# Clique bound on masks for arbitrary contact placement

## Statement

Let a via layer hold a finite, nonempty set of contacts with distinct centres in the plane. Two contacts **conflict** when the distance between their centres is smaller than $D$; at distance $D$ or more they may share a mask. A **clique** is a set of contacts that conflict pairwise, and $w$ is the number of contacts in the largest clique. A single contact counts as a clique, so $w\ge 1$.

Let $M$ be the smallest number of masks for which no two conflicting contacts share a mask. Then

$$
w \;\le\; M \;\le\; 3w-2 .
$$

The upper bound is achieved by the **left-to-right rule**:

1. Sort the contacts by increasing $x$ coordinate of their centres. Contacts with equal $x$ may be taken in any order.
2. Go through the sorted list and give each contact the lowest-numbered mask that no earlier contact in conflict with it has received.

This rule uses at most $3w-2$ masks.

## Premises

- Conflict depends on the centre distance alone, with the same $D$ for every pair and every direction.
- Each contact goes on one mask.
- No grid, pitch or minimum spacing is assumed.

## Proof

### Step 1: the lower bound

The $w$ contacts of a largest clique conflict pairwise, so they need $w$ different masks. Hence $M\ge w$.

### Step 2: contacts in a narrow sector conflict

**Lemma.** Let $A$ and $B$ be two contacts whose distances $a$ and $b$ from a point $V$ satisfy $0<a<D$ and $0<b<D$. If the angle $\gamma$ between the directions $VA$ and $VB$ is at most $\pi/3$, then $A$ and $B$ conflict.

*Proof.* Name the contacts so that $a\ge b$. The law of cosines gives

$$
|AB|^2=a^2+b^2-2ab\cos\gamma .
$$

The cosine decreases on $[0,\pi]$, so $0\le\gamma\le\pi/3$ implies $\cos\gamma\ge 1/2$. Since $ab>0$,

$$
|AB|^2\le a^2+b^2-ab=a^2-b(a-b)\le a^2<D^2 .
$$

The second inequality uses $b>0$ and $a-b\ge0$. Thus $|AB|<D$. $\square$

### Step 3: counting the earlier conflicts

Let $V$ be the contact being assigned. Every earlier contact has an $x$ coordinate no larger than that of $V$. Measured at $V$ counterclockwise from the positive $x$ axis, its direction $\theta$ therefore lies in

$$
\frac{\pi}{2}\le\theta\le\frac{3\pi}{2}.
$$

Divide this half-turn into three closed sectors of angle $\pi/3$:

$$
\left[\frac{\pi}{2},\frac{5\pi}{6}\right],\qquad
\left[\frac{5\pi}{6},\frac{7\pi}{6}\right],\qquad
\left[\frac{7\pi}{6},\frac{3\pi}{2}\right].
$$

A contact on a shared boundary is counted in the first of its two sectors. Let $n_1,n_2,n_3$ be the numbers of earlier contacts in the three sectors that conflict with $V$.

All these contacts are closer to $V$ than $D$, and their distances from $V$ are positive because the centres are distinct. By the lemma, any two in the same sector conflict with each other. They also conflict with $V$. The $n_k$ contacts of sector $k$ together with $V$ therefore form a clique of $n_k+1$ contacts, so

$$
n_k+1\le w,\qquad k=1,2,3 .
$$

Adding the three inequalities gives

$$
n_1+n_2+n_3\le 3(w-1).
$$

### Step 4: a mask is free

The earlier contacts in conflict with $V$ occupy at most $3(w-1)$ different masks. Among the masks numbered $1$ to

$$
3(w-1)+1=3w-2
$$

at least one is therefore free for $V$. The rule takes the lowest free number, which is at most $3w-2$. This holds for every contact in the list, so the rule never needs a higher number.

The assignment is also valid. In any conflicting pair one contact comes later, and the rule gives it a mask different from that of the earlier one. Hence $M\le 3w-2$. $\blacksquare$

## Consequences

**The order matters for the proof.** If the contacts are taken in an arbitrary order, earlier conflicts may lie in all directions. Six sectors of angle $\pi/3$ then cover the full turn, and the same count gives at most $6(w-1)$ earlier conflicts, hence a bound of $6w-5$ masks.

**The count in Step 3 can be reached.** Let $w\ge2$. Around $V$, place three points at distance $\frac{9}{10}D$ in the directions $5\pi/9$, $\pi$ and $13\pi/9$. Put $w-1$ contacts within $D/20$ of each point.

- Every one of these contacts lies to the left of $V$ and within $\frac{19}{20}D$ of it, so it conflicts with $V$.
- Contacts of the same group are at most $D/10$ apart, so they conflict.
- Contacts of different groups are at least $\left(\frac{9}{5}\sin\frac{2\pi}{9}-\frac1{10}\right)D$ apart, which is 1.06 $D$, so they do not conflict.

The largest clique is one group together with $V$ and has $w$ contacts, while $V$ has $3(w-1)$ earlier conflicts. The inequality of Step 3 therefore cannot be sharpened for $w\ge2$. This does not show that $3w-2$ masks are needed: in this arrangement each group can use the same $w-1$ masks and $V$ one more.

## Numerical illustration: a row of triangular clusters

Take a model via layer with conflict distance $D=$ 80 nm. Each cell has a central contact 0 and five rim contacts $k=1,\dots,5$ at distance $r=$ 60 nm from it, in the directions $2\pi k/5$. Identical cells follow one another along $x$ with period $P=$ 160 nm. The row may have any finite number of cells.

**Conflicts within a cell.** The central contact conflicts with all rim contacts, since $r<D$. Neighbouring rim contacts are $2r\sin(\pi/5)=$ 70.5 nm apart and conflict. Other rim pairs are $2r\sin(2\pi/5)=$ 114 nm apart and do not. Each cell thus consists of five triangular clusters that share the central contact.

The centre distance is plotted against $r$ for the three kinds of contact pair within a cell, with the conflict distance held at $D=$ 80 nm. Between $r=$ 42.1 nm and 68.1 nm, only the rim pairs that are not neighbours lie above $D$, so the cell keeps its five triangular clusters. The chosen $r=$ 60 nm lies inside this window.

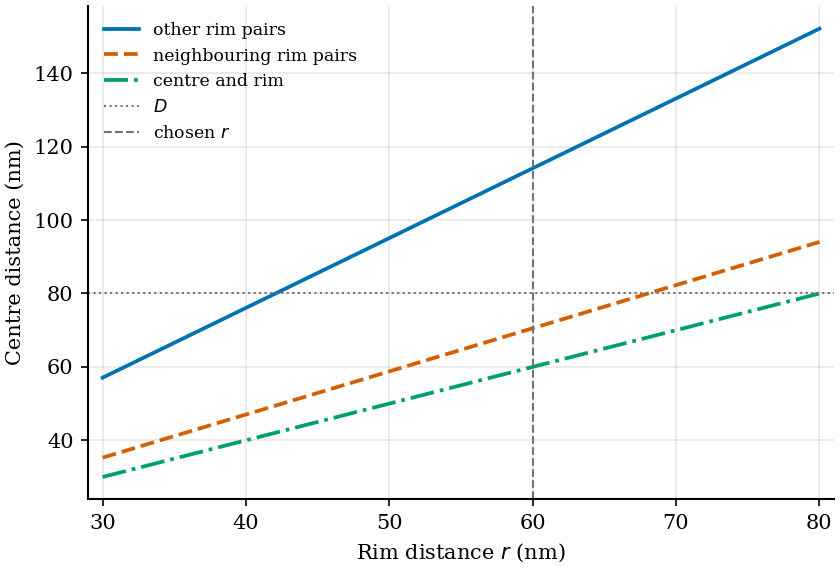

**Conflicts between cells.** Contact 5 of one cell is 62.4 nm from contacts 2 and 3 of the next cell and conflicts with both. Every other pair from adjacent cells has a horizontal separation of at least

$$
P-r\left(\cos\frac{2\pi}{5}+\cos\frac{\pi}{5}\right),
$$

which is 92.9 nm, so it does not conflict. Cells further apart have a horizontal separation of at least 211 nm and do not conflict either.

**Clique size.** Among any three of the five rim contacts of a cell, two are not neighbours. A clique within a cell therefore has at most two rim contacts and the central one. A clique that spans two cells can contain only contact 5 of the left cell and contacts 2 and 3 of the right cell. Hence $w=3$, and the theorem guarantees

$$
M\le 3\cdot 3-2=7
$$

masks, whatever the number of cells.

**Running the rule.** In the table, $x$ is measured from the centre of the cell. Ties are taken in the order shown.

| Contact | $x$ (nm) | Earlier conflicts in the cell (mask) | Assigned mask |
|---|---|---|---|
| 2 | −48.5 | none | 1 |
| 3 | −48.5 | 2 (1) | 2 |
| 0 | 0 | 2 (1), 3 (2) | 3 |
| 1 | 18.5 | 2 (1), 0 (3) | 2 |
| 4 | 18.5 | 3 (2), 0 (3) | 1 |
| 5 | 60 | 1 (2), 4 (1), 0 (3) | 4 |

The leftmost contacts of the next cell lie to the right of contact 5, so the cells are processed one after another. In the next cell, contacts 2 and 3 have one additional earlier conflict, with a contact on mask 4. Their lowest free masks remain 1 and 2, and the pattern repeats. The rule uses 4 masks for the whole row.

**Three masks do not suffice.** With three masks, the central contact would occupy one and leave two for the rim. Two masks would have to alternate around a closed ring of five contacts, which is impossible because five is odd. Therefore $M=4$ for this row: one more than the clique size $w=3$, and within the guaranteed limit of 7.